Dear colleague,

Here is a worked problem on how random charges broaden the acceptor D line in Ge:Ga,As, an optical transition of the hole on neutral Ga from its ground state to a bound excited state.

\textbf{Problem.} A model crystal has assumed densities $N_A=800\,\mu\mathrm{m}^{-3}$ of Ga acceptors and $N_D=200\,\mu\mathrm{m}^{-3}$ of As donors. Every donor has given its electron to an acceptor, and there are no free carriers. The charged impurities are static, unscreened, and placed independently and uniformly. Take $\kappa=16.2$ (static, 300 K; compiled by the Ioffe Institute) as the model's dielectric constant.

Both hole states have definite parity and are axially symmetric about a fixed axis $z$. Keep only the first-order diagonal quadrupole shift, with the potential's curvature taken at the acceptor. Between the final and initial states, $\langle 3z^2-r^2\rangle$ changes by an assumed $\Delta Q=100\,\mathrm{nm}^2$. All neutral acceptors absorb equally, and the line has no other width. Find

(a) the half width at half maximum $\Gamma$ of the distribution of $V_{zz}=\partial^2\phi/\partial z^2$, where $\phi$ is the potential;

(b) the full width $W$ of the D line at half maximum;

(c) the donor density that gives $W=5.00\,\mu\mathrm{eV}$, with $N_A$ unchanged.

\textbf{Solution.} (a) In SI units, a charge $\pm e$ at distance $r$ and polar angle $\theta$ contributes
\begin{equation}
V_{zz}=\pm A\,\frac{3u^2-1}{r^3},\qquad A=\frac{e}{4\pi\varepsilon_0\kappa},\qquad u=\cos\theta .
\end{equation}
Neutrality gives $N_D$ charges of each sign per volume, so $N_i=2N_D$. Averaging over the two signs turns $e^{ikV_{zz}}$ into a cosine. For $N_i\Omega$ independent charges in a volume $\Omega\to\infty$,
\begin{equation}
\langle e^{ikV_{zz}}\rangle=\exp\left\{-N_i\int d^3r\left[1-\cos\frac{kA(3u^2-1)}{r^3}\right]\right\}.
\end{equation}
Put $t=|k|A|3u^2-1|/r^3$. The integral becomes
\begin{equation}
\frac{2\pi A|k|}{3}\int_{-1}^{1}|3u^2-1|\,du\int_0^\infty\frac{1-\cos t}{t^2}\,dt
=\frac{2\pi A|k|}{3}\,\frac{8}{3\sqrt3}\,\frac{\pi}{2}.
\end{equation}
The average is therefore $e^{-\Gamma|k|}$, and its inverse Fourier transform is a Lorentzian:
\begin{equation}
P(V_{zz})=\frac{1}{\pi}\frac{\Gamma}{V_{zz}^2+\Gamma^2},\qquad
\Gamma=\frac{8\pi^2}{9\sqrt3}\,N_iA=5.07\,N_iA .
\end{equation}
It is symmetric about zero, and its width is linear in $N_i$. With $A=0.0889\,\mathrm{mV}\,\mu\mathrm{m}$ and $N_i=400\,\mu\mathrm{m}^{-3}$,
\begin{equation}
\Gamma=180\,\mathrm{mV}\,\mu\mathrm{m}^{-2}
=0.180\,\mu\mathrm{V}\,\mathrm{nm}^{-2}.
\end{equation}

(b) The hole has charge $+e$. Axial symmetry gives $\langle x^2\rangle=\langle y^2\rangle$ and zero mixed moments, while Laplace's equation gives $V_{xx}+V_{yy}=-V_{zz}$. The quadrupole energy of a state is then
\begin{equation}
\frac e2\sum_{i}V_{ii}\langle x_i^2\rangle=\frac e4V_{zz}\langle3z^2-r^2\rangle .
\end{equation}
The transition energy shifts by $e\,\Delta Q\,V_{zz}/4$, so the line is also Lorentzian, with full width
\begin{equation}
W=\frac{e|\Delta Q|\Gamma}{2}
=\frac e2\,(100\,\mathrm{nm}^2)(0.180\,\mu\mathrm{V}\,\mathrm{nm}^{-2})
=9.00\,\mu\mathrm{eV}.
\end{equation}

(c) Since $W\propto N_i=2N_D$, the required density is
\begin{equation}
N_D'=200\,\mu\mathrm{m}^{-3}\times\frac{5.00\,\mu\mathrm{eV}}{9.00\,\mu\mathrm{eV}}
=111\,\mu\mathrm{m}^{-3}.
\end{equation}
This is below $N_A$, so neutral acceptors remain to absorb.

The absorption, relative to the peak of each line, is plotted against the shift of the transition energy for $N_D=200\,\mu\mathrm{m}^{-3}$ and $N_D'=111\,\mu\mathrm{m}^{-3}$, with $N_A=800\,\mu\mathrm{m}^{-3}$, $\kappa=16.2$ and $\Delta Q=100\,\mathrm{nm}^2$ held fixed. Both lines are Lorentzians centred at zero shift, and at half maximum their full widths are $9.00\,\mu\mathrm{eV}$ and $5.00\,\mu\mathrm{eV}$.

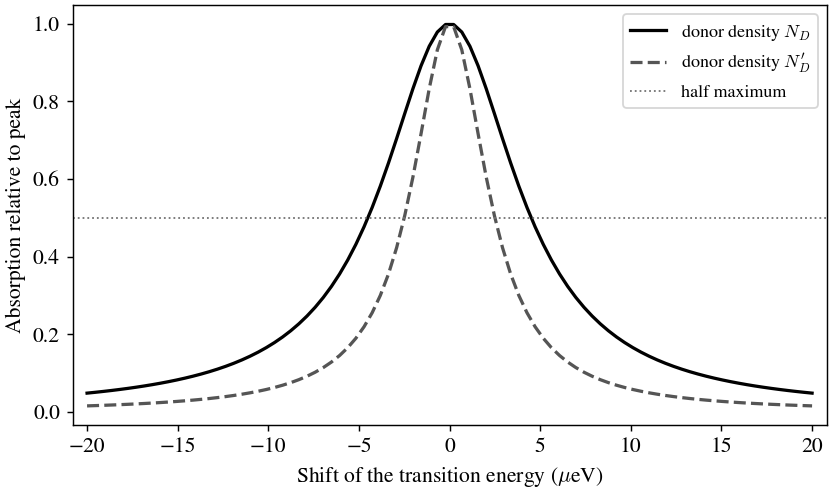

Yours,\\
Clara